The nucleation theorem: counting the molecules in the critical cluster

Premises and notation

A vapor of one substance is carried by an inert gas that holds the vapor and its clusters at temperature T. A cluster of n molecules is called an n-mer, and k is Boltzmann's constant. The supersaturation is S = c₁/cₛ, where c₁ is the number density of single molecules (monomers) and cₛ is their density in the saturated vapor over a flat liquid surface at the same T. We write x = ln S. Derivatives with respect to x are taken at fixed T, and primes denote derivatives with respect to n.

Five premises hold throughout.

(a) The clusters form an ideal gas mixture, and the internal free energy of a cluster depends on n and T alone.

(b) A cluster changes size by gaining or losing one molecule at a time.

(c) An n-mer gains molecules at a rate βₙ proportional to the monomer density. Thus βₙ = b(n)S, where b(n) does not depend on S.

(d) An n-mer loses molecules at a rate eₙ that does not depend on S, and gain and loss obey detailed balance.

(e) The monomer density is held constant. Clusters that reach a fixed size G > 2 are counted as droplets and removed. The nucleation rate J is the number removed per unit volume and time in the steady state.

Problem 1. Equilibrium populations

Find the density cₙ of n-mers that would be in equilibrium with the monomers, and separate its dependence on S from its dependence on size.

Pause and predict: if S is doubled at fixed T, by what factor does the equilibrium density of 10-mers grow?

Solution. By (a), the chemical potential of the n-mers is μₙ = μₙ°(T) + kT ln(cₙ/c°), where c° is a fixed reference density. Equilibrium between one n-mer and n monomers requires μₙ = nμ₁. Solving for cₙ gives the law of mass action,

cₙ = Kₙ c₁ⁿ,

where Kₙ depends on n and T, and K₁ = 1. Insert c₁ = Scₛ and define g(n) = −ln(Kₙ cₛⁿ⁻¹). Then

cₙ = cₛ Sⁿ exp[−g(n)] = cₛ exp[−W(n)],   with W(n) = g(n) − nx.   (1)

Doubling S therefore multiplies the density of 10-mers by 2¹⁰.

W(n) is the free energy of formation in units of kT, with cₛ as the reference density. The quantity kTx is the excess of the vapor's chemical potential over that of the liquid at saturation, so −nx is the bulk term of W. The remainder g(n) is called the surface term. By its definition it does not depend on S, and g(1) = 0.

Problem 2. The steady rate

Let fₙ be the actual density of n-mers while droplets are being removed. Express J through the gain rates βₙ and the equilibrium densities cₙ.

Solution. By (b), the net flow from size n to size n + 1 is

Jₙ = βₙfₙ − eₙ₊₁fₙ₊₁.

For sizes from 2 to G − 1 the population changes at the rate dfₙ/dt = Jₙ₋₁ − Jₙ. In the steady state all these flows are therefore equal, and their common value is J.

Detailed balance says that each flow vanishes for the equilibrium densities, so βₙcₙ = eₙ₊₁cₙ₊₁. With (1) this gives eₙ₊₁ = b(n) exp[g(n + 1) − g(n)], in which S has canceled, as (d) requires. Eliminating eₙ₊₁ from the flow and dividing by βₙcₙ leaves

J/(βₙcₙ) = fₙ/cₙ − fₙ₊₁/cₙ₊₁.

Pause and predict: what survives on the right when these equations are added from n = 1 to n = G − 1?

Each intermediate ratio appears once with each sign and drops out. By (e), the first ratio is f₁/c₁ = 1, and the last is 0 because clusters of size G are removed. The right side adds up to 1, so

1/J = Σ Rₙ,   with Rₙ = 1/(βₙcₙ).   (2)

Here and below, Σ runs from n = 1 to G − 1. The steps with the smallest equilibrium traffic βₙcₙ contribute most to 1/J.

Problem 3. The slope and curvature of ln J

Differentiate ln J twice with respect to x, using (2).

Pause and predict: how many powers of S does the product βₙcₙ contain?

Solution. It contains n + 1. Mass action supplies n powers through cₙ, and the arriving molecule supplies one more through βₙ. Written out,

Rₙ = exp[g(n) − (n + 1)x] / [cₛ b(n)],   (3)

so dRₙ/dx = −(n + 1)Rₙ. Define the weights wₙ = JRₙ. They are positive and, by (2), add up to 1. Write ⟨n⟩ = Σ n wₙ and ⟨n²⟩ = Σ n² wₙ for averages taken with them. Since ln J = −ln(Σ Rₙ),

d ln J/dx = Σ (n + 1)Rₙ / Σ Rₙ = ⟨n⟩ + 1.   (4)

For the second derivative, differentiate a weight. The factor J contributes ⟨n⟩ + 1 to its logarithmic derivative, and the factor Rₙ contributes −(n + 1). Hence dwₙ/dx = (⟨n⟩ − n)wₙ. Multiplying by n and summing gives

d² ln J/dx² = d⟨n⟩/dx = −(⟨n²⟩ − ⟨n⟩²).   (5)

The bracket is a variance. It is positive because at least two sizes carry weight. Thus ⟨n⟩ falls as S rises, and ln J is a concave function of ln S. Equations (4) and (5) follow from premises (a) to (e) for any functions g(n) and b(n) with b > 0.

Problem 4. The critical size

Extend g to a smooth function of a continuous n, with g″ < 0. Take S > 1 such that g′(n) = x has a root between 1 and G. Locate the maximum of W, and find how its position and height change with x.

Solution. Since W′ = g′ − x and W″ = g″ < 0, W has a single maximum. It lies at the critical size n*, defined by

g′(n*) = x.   (6)

Detailed balance and (1) give eₙ₊₁/βₙ = exp[W(n + 1) − W(n)]. Where W rises, below n*, the backward rate of a step exceeds its forward rate. Where W falls, above n*, the forward rate is the larger.

Differentiating (6) with respect to x gives

dn*/dx = 1/g″(n*),   (7)

which is negative. The barrier height is W* = g(n*) − n*x.

Pause and predict: W* depends on x both directly and through n*. How much does the motion of n* contribute to dW*/dx?

It contributes nothing, because W is stationary at n*. By the chain rule and (6),

dW*/dx = [g′(n*) − x] dn*/dx − n* = −n*.   (8)

This step uses the fact that g does not depend on S.

Problem 5. From the weighted mean to the critical size

By (1) and (2), Rₙ = exp[W(n)]/[cₛ S b(n)], and its exponential factor peaks at n*. Suppose that this peak spans many sizes, lies well inside the interval from 1 to G, and is narrow compared with the range over which b and g″ change. Evaluate the sum in the Gaussian approximation, and find the slope of the resulting rate J₀.

Solution. The approximation consists of three replacements. The sum becomes an integral over the whole real line, b(n) becomes b(n*), and W becomes the parabola

W(n) ≈ W* − (n − n*)²/(2Δ²),   with Δ² = −1/g″(n*).

The integral of exp[−(n − n*)²/(2Δ²)] is Δ√(2π). Inverting the sum then gives

J₀ = Z b(n*) S cₛ exp(−W*),   with Z = 1/[Δ√(2π)] = √[−g″(n*)/(2π)].   (9)

Z is called the Zeldovich factor.

Pause and predict: which factors in (9) depend on S, and what does each add to the slope?

The factor exp(−W*) adds n*, by (8). The explicit factor S adds 1. The factors Z and b(n*) depend on S through n*, and we call their contribution ε:

d ln J₀/d ln S = n* + 1 + ε,   with ε = d ln[Z b(n*)]/dx.   (10)

The derivative of ln Z with respect to n* is g‴/(2g″), and that of ln b is b′/b. With (7),

ε = (1/g″) [g‴/(2g″) + b′/b],   evaluated at n*.   (11)

Equation (10) is the nucleation theorem with its prefactor term. When the changes of Z and b(n*) cancel, the slope of ln J₀ against ln S is n* + 1. When they do not cancel, subtracting 1 from the slope gives n* + ε, which by comparison with (4) is the Gaussian estimate of ⟨n⟩.

Problem 6. When the prefactor term vanishes

Take power laws for the surface term and the gain rate,

g(n) = θ(n^γ − 1),   b(n) = b₁ n^ν,

with θ > 0 and 0 < γ < 1. The constants θ, b₁, γ and ν do not depend on S. Find ε and the condition for ε = 0.

Pause and predict: as S rises and n* shrinks, do Z and b(n*) move in the same direction or in opposite directions, if ν > 0?

Solution. The derivatives of the surface term are g′ = θγ n^(γ − 1) and g″ = θγ(γ − 1) n^(γ − 2). Hence Z is proportional to (n*)^(γ/2 − 1) and grows as n* shrinks, while b(n*) falls. They move in opposite directions.

For (11) we need g‴/g″ = (γ − 2)/n and b′/b = ν/n. From (6) we also have n*g″(n*) = (γ − 1)x. Together these give

ε = (1 − ν − γ/2) / [(1 − γ)x].   (12)

The term vanishes at every S in the range considered when ν + γ/2 = 1. If both the surface energy and the gain rate are proportional to the area of a sphere, then γ = ν = 2/3 and the condition is met. If instead γ = 2/3 and the gain rate is independent of size, then ν = 0 and ε = 2/x.

Problem 7. Spherical droplets

Model each cluster as a sphere of incompressible liquid with volume v per molecule and a surface tension σ independent of size. Treat it as a stationary target to which every arriving molecule, of mass m, sticks. Find n*, W* and J₀, and check the theorem by differentiating J₀ directly.

Solution. A sphere of volume nv has the area a₁n^(2/3), where a₁ = (36πv²)^(1/3). To satisfy g(1) = 0, we count the surface energy from that of the monomer:

g(n) = θ(n^(2/3) − 1),   with θ = σa₁/(kT).

By the kinetic theory of an ideal gas, the monomer flux onto a surface is c₁√[kT/(2πm)]. Multiplying by the area gives

b(n) = b₁n^(2/3),   with b₁ = a₁cₛ√[kT/(2πm)].

Condition (6) reads (2/3)θ(n*)^(−1/3) = x. Solving it and inserting the root into W gives

n* = [2θ/(3x)]³,   W* = 4θ³/(27x²) − θ.   (13)

The sphere of n* molecules has the radius r* = 2σv/(kTx). Since g″ = −(2/9)θn^(−4/3), the Zeldovich factor is

Z = (1/3)√(θ/π) (n*)^(−2/3).

Pause and predict: which powers of x appear in Z and in b(n*)?

By (13), Z is proportional to x² and b(n*) to 1/x². Their product, (b₁/3)√(θ/π), contains no x. Using a₁^(3/2) = 6v√π in that product turns (9) into

J₀ = v cₛ² S √[2σ/(πm)] exp[θ − 4θ³/(27x²)].   (14)

The factor S contributes 1 to d ln J₀/dx, and the exponent contributes 8θ³/(27x³), which is n*. Therefore

d ln J₀/d ln S = n* + 1   at fixed T.   (15)

This holds for the droplet model under premises (a) to (e), within the Gaussian approximation of Problem 5.

Problem 8. Finite changes of supersaturation

Two states A and B have the same temperature and S_A < S_B. What does the ratio of their rates reveal about cluster size? What can be said about the rate at another supersaturation if the rate and slope at one state are known?

Pause and predict: does extrapolation along the tangent of ln J against ln S overestimate or underestimate the rate?

Solution. Integrate (4) from x_A to x_B and divide by the length of the interval. The quantity

n_AB = ln(J_B/J_A) / ln(S_B/S_A) − 1   (16)

is then the average of ⟨n⟩ over that interval of x. By (5), it lies between the values of ⟨n⟩ at B and at A. Equation (16) contains neither σ nor v. A constant factor in both rates, such as a fixed counting efficiency, cancels from it, and so does cₛ.

A concave function lies below its tangent. Starting from a state with supersaturation S, rate J and mean size ⟨n⟩, the rate at any other state C of the same temperature therefore obeys

J_C ≤ J (S_C/S)^(⟨n⟩ + 1).   (17)

The tangent overestimates the rate, whether S is raised or lowered.

Problem 9. Isopropanol in a cooled dryer exhaust

The exhaust of a wafer dryer carries isopropanol vapor in nitrogen. It is cooled to T = 270 K, where the partial pressure of the monomers is held at p = 2700 Pa. The molecular mass is m = 60.1 amu.

Represent the isopropanol by the droplet model of Problem 7, with three assumed parameters at this temperature: a saturation pressure of the monomers pₛ = 900 Pa, a surface tension σ = 0.023 N/m and a liquid density ρ = 800 kg/m³. Assume also a removal size G = 400, and a gas free of other condensable vapors and of foreign surfaces. All results below belong to this model.

Find the critical cluster, the nucleation rate and the slope. Then compare the Gaussian results with the full sum.

Solution. The ideal gas law gives cₛ = pₛ/(kT) = 2.41 × 10²³ m⁻³ and S = p/pₛ = 3, so x = 1.099. The volume per molecule is v = m/ρ = 0.125 nm³. It leads to a₁ = 1.21 nm² and θ = 7.449.

From (13), the critical cluster has n* = 92.38 molecules and a radius r* = 1.40 nm, and the barrier is W* = 43.3. The peak has the width Δ = 15.9 molecules, so Z = 0.0251. Equations (14) and (15) give

J₀ = 1.32 × 10⁶ cm⁻³ s⁻¹,   d ln J₀/d ln S = 93.38.

Pause and predict: the weights spread over about Δ molecules on either side of n*. Will ⟨n⟩ miss n* by several molecules, or by less than one?

Adding the terms (3) one by one gives

J = 1.32 × 10⁶ cm⁻³ s⁻¹,   ⟨n⟩ + 1 = 93.37.

The two rates differ by less than one percent, and ⟨n⟩ − n* = −0.0052, less than a tenth of a molecule in magnitude. Doubling G changes J by less than one part in a million. For this model exhaust, the slope of the full rate minus 1 thus gives the critical size to within a tenth of a molecule.

To see the part played by the area factor, repeat the sum with b independent of size. The mean then exceeds n* by 1.82 molecules, and (12) with ν = 0 predicts 2/x = 1.82. The growth of the gain rate with area is what removes this shift.

Problem 10. Reading and lowering the droplet rate

Keep the model exhaust at 270 K.

(i) Compute the rates at the monomer pressures p_A = 2600 Pa and p_B = 2800 Pa, treat them as two readings, and recover the critical size from them.

(ii) Starting from 2700 Pa, the exhaust is diluted with nitrogen at the same temperature. Find a monomer pressure that is sure to lower J by a factor of at least 1000.

Solution. (i) Equations (2) and (3) give the following values.

State A: S = 2.889, J = 3.21 × 10⁴ cm⁻³ s⁻¹, ⟨n⟩ = 102.6.

State B: S = 3.111, J = 3.34 × 10⁷ cm⁻³ s⁻¹, ⟨n⟩ = 83.8.

At fixed T the ratio S_B/S_A equals p_B/p_A, so (16) needs the two pressures and the two rates and no property of the liquid:

n_AB = 6.948 / 0.07411 − 1 = 92.8.

This lies between the two values of ⟨n⟩, as Problem 8 requires. It is within one molecule of the critical size n* = 92.4 at the middle pressure.

Pause and predict: for part (ii), must the monomer pressure be halved, or will a cut of less than a tenth do?

(ii) Call the required reduction factor F. By (17), it is sufficient that (p_C/p)^(⟨n⟩ + 1) = 1/F, that is,

p_C = p F^(−1/(⟨n⟩ + 1)).

With F = 1000 and the slope ⟨n⟩ + 1 = 93.4 from Problem 9, this gives p_C = 2507 Pa. The cut is 7.13 percent, less than a tenth of the starting pressure.

The full sum at p_C gives J_C = 616 cm⁻³ s⁻¹, a reduction by a factor of 2130. This exceeds the required factor because the slope steepens as the vapor is diluted: between the two pressures, the critical cluster of the model exhaust grows from 92.4 to 113.9 molecules.

The nucleation rate of the model exhaust at 270 K is plotted against S on logarithmic axes, where the Gaussian result (14) has the local slope n* + 1 and passes through the full sums for states C, A, B and the starting state. The straight line is the bound (17), the tangent of slope 93.4 at the starting supersaturation S = 3. The rate bends below it on both sides, so dilution lowers J by more than the tangent predicts.

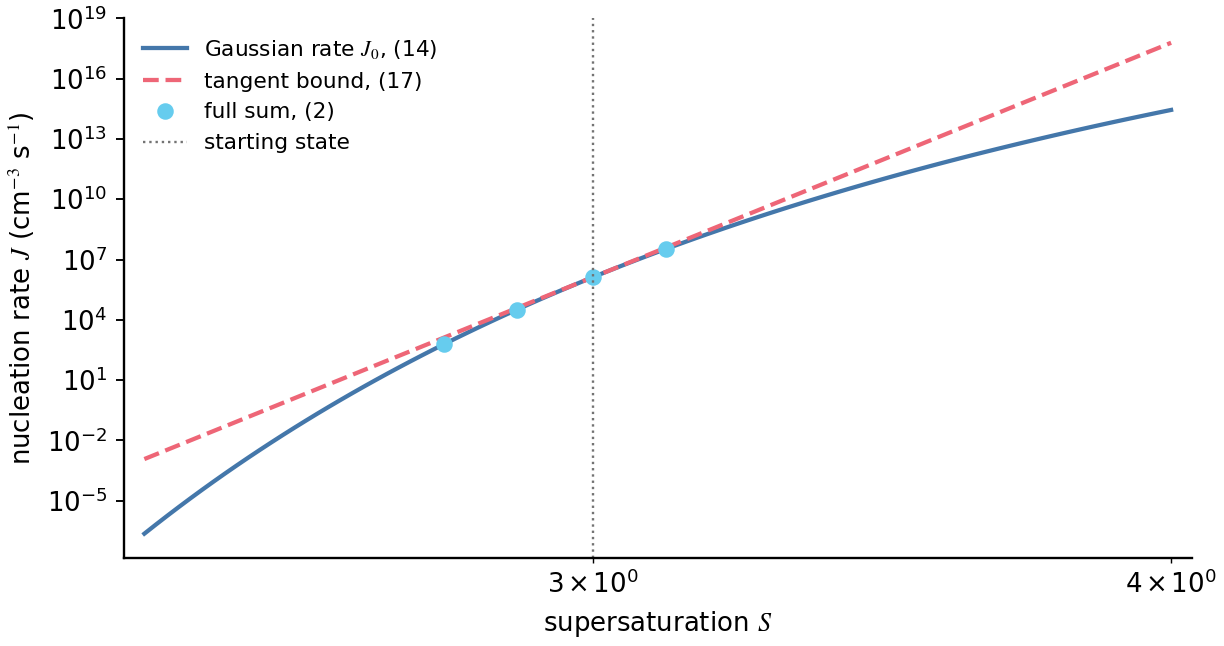

